# Flux overshoot after shutter opening

A closed shutter in front of a hot effusion cell sends heat back into the crucible. When the shutter opens at constant heater power, this heat is lost, the melt cools to a new steady temperature, and the flux falls with it. The aim is to find the flux $J(t)$ at the substrate and the extra material that the transient deposits.

At each **Predict** prompt, cover the lines below it and write down your own answer first.

## 1. Premises and symbols

The cell has a large open crucible, so the substrate is fed directly by the free surface of the melt. The derivation rests on these premises.

1. **One temperature.** Melt and crucible share a temperature $T(t)$ and have a constant heat capacity $C$.
2. **Constant heater power.** The heater supplies the same power $P$ before and after opening.
3. **Linear loss.** The power leaving the cell, by all paths together, is
$$L(T)=L(T_\infty)+G\,(T-T_\infty),\qquad G>0,$$
where $T_\infty$ is the steady temperature with the shutter open. The same function $L$ holds with the shutter closed.
4. **Returned heat.** In the closed steady state the shutter returns a power $\delta Q>0$ to the cell. After opening, it returns none. Atoms that hit the closed shutter stay there.
5. **Sudden opening.** The cell is in its closed steady state until $t=0$, when the shutter opens instantaneously.
6. **Vapour.** The vapour is a monatomic ideal gas. The volume per atom in the melt is neglected against that in the vapour, and the enthalpy of vaporisation per atom, $h$, is constant.
7. **Beam.** Atoms fly without collisions, and their flight time is set to zero. The melt surface, its condensation coefficient $a$ and the angular distribution of the emitted atoms do not change during the transient.
8. **Deposit.** Every atom that reaches the substrate stays there.

The Boltzmann constant is $k$ and the atomic mass is $m$. The flux $J$ counts atoms per unit substrate area and time, and $J_\infty$ is its steady value with the shutter open.

## 2. How far does the melt have to cool?

**Predict:** The heater power is the same in both steady states. Which state is hotter, and by how much?

In a steady state, the power supplied equals the power lost. With the shutter open,
$$P=L(T_\infty).$$
With the shutter closed at temperature $T_c$, the returned heat is added to the supply:
$$P+\delta Q=L(T_c)=L(T_\infty)+G\,(T_c-T_\infty).$$
Subtracting the first balance from the second gives
$$T_c-T_\infty=\frac{\delta Q}{G}.$$
The closed cell is hotter. The heater power has cancelled, so the temperature difference depends on the returned heat and the loss coefficient.

## 3. The temperature after opening

For $t>0$ the stored heat changes at the rate
$$C\frac{dT}{dt}=P-L(T).$$
Insert $P=L(T_\infty)$ and the linear loss law:
$$C\frac{dT}{dt}=-G\,(T-T_\infty).$$

**Predict:** What is the initial condition? Does the temperature jump when the returned heat disappears?

The power jumps, but it remains finite. A finite power transfers no heat in zero time, so the temperature is continuous and $T(0)=T_c$.

Let $u=T-T_\infty$ and $\tau=C/G$. The equation becomes $du/dt=-u/\tau$. Multiplication by $e^{t/\tau}$ turns it into a total derivative:
$$\frac{d}{dt}\left(u\,e^{t/\tau}\right)=e^{t/\tau}\left(\frac{du}{dt}+\frac{u}{\tau}\right)=0.$$
The product $u\,e^{t/\tau}$ therefore keeps its initial value $u(0)=\delta Q/G$, and
$$T(t)=T_\infty+\frac{\delta Q}{G}\,e^{-t/\tau}.$$

It is useful to measure the temperature excess in units of $T_\infty$:
$$\theta(t)=\frac{T(t)-T_\infty}{T_\infty}=\delta\,e^{-t/\tau},\qquad \delta=\frac{\delta Q}{G\,T_\infty}.$$

## 4. From melt temperature to flux

### Atoms striking a surface

Consider first a vapour of number density $n$ in equilibrium with the melt. The velocity component $v$ towards the surface has the Maxwell distribution, so the number of impacts per unit area and time is
$$n\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv=n\sqrt{\frac{kT}{2\pi m}}.$$
With the ideal-gas law $n=p/(kT)$, where $p(T)$ is the equilibrium vapour pressure, this becomes
$$\frac{p(T)}{\sqrt{2\pi mkT}}.$$

A fraction $a$ of these atoms condenses. In equilibrium the melt emits as many atoms as condense on it. Take the emission to depend on the state of the melt alone, as a further premise. Then the melt emits at the same rate into vacuum:
$$E(T)=\frac{a\,p(T)}{\sqrt{2\pi mkT}}.$$

**Predict:** Which part of the path from crucible to substrate changes the *ratio* $J(t)/J_\infty$?

By premise 7, the share of emitted atoms that reaches unit area of the substrate is fixed by geometry. Call the corresponding factor $g$, so that $J=gE$. Both $g$ and $a$ cancel in the ratio:
$$\frac{J(t)}{J_\infty}=\frac{p(T)}{p(T_\infty)}\sqrt{\frac{T_\infty}{T}}.$$

### The vapour pressure

Under premise 6 the Clausius–Clapeyron equation reads
$$\frac{d\ln p}{dT}=\frac{h}{kT^2}.$$
Integration from $T_\infty$ to $T$ at constant $h$ gives
$$\frac{p(T)}{p(T_\infty)}=\exp\left[\frac{h}{k}\left(\frac{1}{T_\infty}-\frac{1}{T}\right)\right].$$
Now put $T=T_\infty(1+\theta)$ and define $\beta=h/(kT_\infty)$. The difference of reciprocals is
$$\frac{1}{T_\infty}-\frac{1}{T_\infty(1+\theta)}=\frac{1}{T_\infty}\,\frac{\theta}{1+\theta}.$$
The flux ratio is therefore
$$\boxed{\frac{J(t)}{J_\infty}=\frac{1}{\sqrt{1+\theta}}\exp\left(\frac{\beta\,\theta}{1+\theta}\right),\qquad \theta=\delta\,e^{-t/\tau}}$$
This expression follows from the premises without assuming that the overshoot is small.

## 5. The small overshoot

**Predict:** Expand the flux ratio to first order in $\theta$. Which term comes from the vapour pressure, and which from the square root? Do they have the same sign?

Take the logarithm, and use $\theta/(1+\theta)=\theta-\theta^2+\dots$ and $\ln(1+\theta)=\theta-\theta^2/2+\dots$:
$$\ln\frac{J}{J_\infty}=\left(\beta-\frac12\right)\theta-\left(\beta-\frac14\right)\theta^2+\dots$$
The vapour pressure contributes $\beta\theta$. The square root contributes $-\theta/2$, with the opposite sign: at a given pressure, a hotter vapour has a lower density, and this outweighs its higher speed in the impact rate.

Exponentiate and keep terms up to second order:
$$\frac{J}{J_\infty}=1+\left(\beta-\frac12\right)\theta+c_2\,\theta^2+\dots,$$
$$c_2=\frac12\left(\beta-\frac12\right)^2-\left(\beta-\frac14\right)=\frac{\beta^2}{2}-\frac{3\beta}{2}+\frac38.$$

Insert $\theta=\delta\,e^{-t/\tau}$ into the first-order term. The result is
$$\boxed{\frac{J(t)}{J_\infty}=1+s\,e^{-tG/C},\qquad s=\left(\frac{h}{kT_\infty}-\frac12\right)\frac{\delta Q}{G\,T_\infty}}$$

The flux overshoots if $s>0$, which means $h>kT_\infty/2$. Its first-order initial value is $(1+s)J_\infty$.

### What does “small” mean here?

**Predict:** Is it enough that the temperature changes by a small fraction?

At $t=0$ the first-order term is $s=(\beta-1/2)\delta$, while the second-order term is
$$c_2\,\delta^2=\frac{s^2}{2}-\left(\beta-\frac14\right)\delta^2.$$
A small $\delta$ is not enough by itself, because a large $\beta$ can still make $s$ large. At fixed $\beta>1/2$, the ratio of the two terms is
$$\frac{c_2\,\delta^2}{s}=s\left[\frac12-\frac{\beta-1/4}{(\beta-1/2)^2}\right].$$
It vanishes in proportion to $s$. This justifies the first-order result for small $s$ at fixed $\beta$.

## 6. The excess deposit

The excess deposit is the number of atoms per unit area beyond those that a constant flux $J_\infty$ would have supplied. For a layer grown from $t=0$ to $t=t_g$, it is
$$N_{\rm ex}(t_g)=\int_0^{t_g}\left[J(t)-J_\infty\right]dt.$$

**Predict:** Evaluate the integral with the first-order flux. What remains when the layer is grown for a time much longer than $\tau$?

The integral of the exponential gives
$$N_{\rm ex}(t_g)=J_\infty s\int_0^{t_g}e^{-t/\tau}\,dt=J_\infty s\,\tau\left(1-e^{-t_g/\tau}\right).$$
In the limit $t_g\to\infty$, the bracket tends to one:
$$\boxed{N_{\rm ex}=J_\infty\,s\,\frac{C}{G}}$$
The whole transient thus deposits as much extra material as the steady beam supplies in the time $s\,C/G$.

For a layer of finite duration, division by the steady deposit $J_\infty t_g$ gives the relative excess
$$\frac{N_{\rm ex}(t_g)}{J_\infty t_g}=s\,\frac{\tau}{t_g}\left(1-e^{-t_g/\tau}\right).$$
For $t_g\to0$ this tends to $s$, because the layer then samples the initial flux. For $t_g\to\infty$ it tends to zero, because a finite excess is divided by a growing deposit.

**Predict:** Double $C$ while keeping $T_\infty$, $h$, $\delta Q$, $G$ and $J_\infty$ fixed. What happens to the initial overshoot and to the total excess?

The heat capacity does not occur in $s$, so the initial overshoot stays the same. The decay time doubles, and the total excess doubles with it. Now double $G$ instead, with the other quantities fixed. Both $s$ and $\tau$ are halved, so the total excess falls to one quarter:
$$N_{\rm ex}=J_\infty\left(\frac{h}{kT_\infty}-\frac12\right)\frac{\delta Q\,C}{G^2\,T_\infty}.$$

## 7. Numerical illustration: a large open crucible

Consider a model cell with a monatomic melt in a large open crucible. Its steady temperature with the shutter open is 1200 K, and the steady flux at the substrate is 6 × 10¹⁴ cm⁻² s⁻¹. The model parameters are assumed:

| Assumed quantity | Value |
|---|---:|
| enthalpy of vaporisation per atom, $h$ | 2.8 eV |
| returned heat, $\delta Q$ | 1 W |
| loss coefficient, $G$ | 0.3 W/K |
| heat capacity, $C$ | 60 J/K |

**Predict:** Before calculating, list the order of the steps: temperature difference, decay time, sensitivity of the flux, overshoot, excess deposit.

**Temperature and time.** The closed cell is hotter by $\delta Q/G=$ 3.33 K. After opening, this difference decays with the time constant $C/G=$ 200 s.

**Sensitivity.** The ratio $h/(kT_\infty)$ is 27.1, so the factor $h/(kT_\infty)-1/2$ is 26.6.

**Overshoot.** Multiplication by $\delta Q/(GT_\infty)=$ 0.00278 gives $s=$ 0.0738. To first order, the flux starts 7.38 percent above its steady value. The boxed expression of Section 4 gives 7.64 percent for the same parameters.

The small-overshoot expansion of Section 5 is plotted against time together with the full flux expression of Section 4, for returned heats of 1 W and 3 W at fixed $T_\infty=$ 1200 K, $h=$ 2.8 eV, $G=$ 0.3 W/K and $C=$ 60 J/K. For the smaller returned heat the two results nearly coincide. For the larger one the first-order curve starts visibly too low, and the gap closes as the flux approaches its steady value.

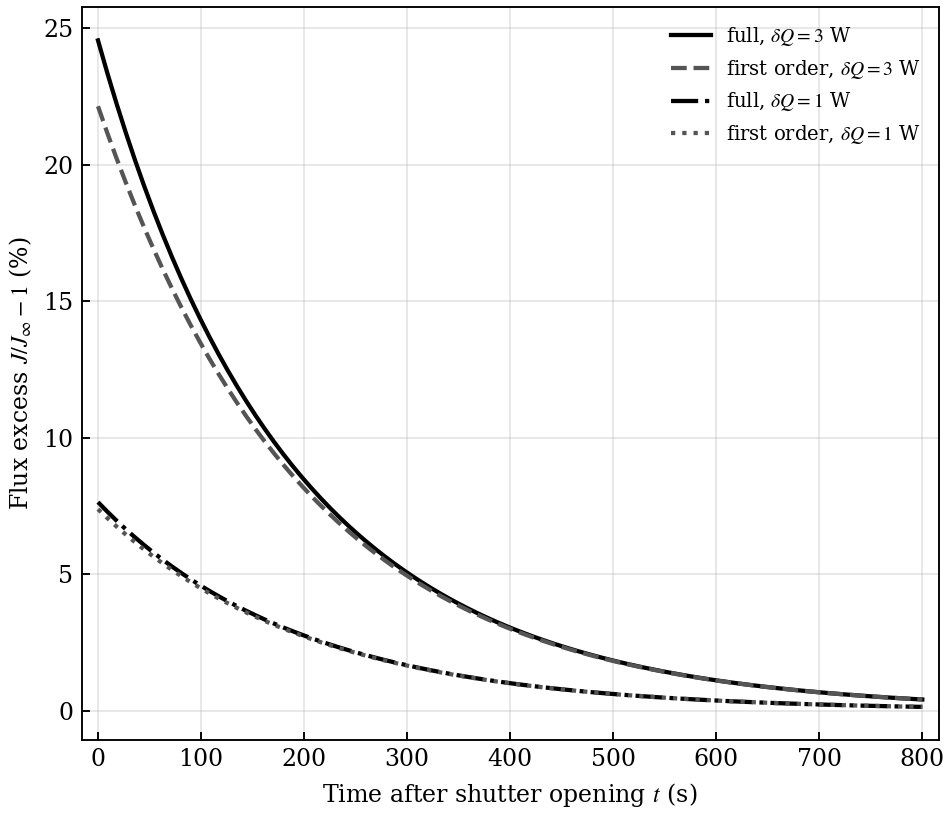

**Excess deposit.** The complete transient adds
$$N_{\rm ex}=J_\infty\,s\,\frac{C}{G},$$
which is 8.86 × 10¹⁵ atoms per cm². The steady beam would need 14.8 s to supply this amount. Integrating the full flux expression of Section 4 instead gives 9.01 × 10¹⁵ atoms per cm².

**A finite layer.** If growth starts at shutter opening and lasts 60 s, the layer receives 6.38 percent more atoms than the steady flux would have supplied in that time. These results belong to the model cell with its assumed parameters.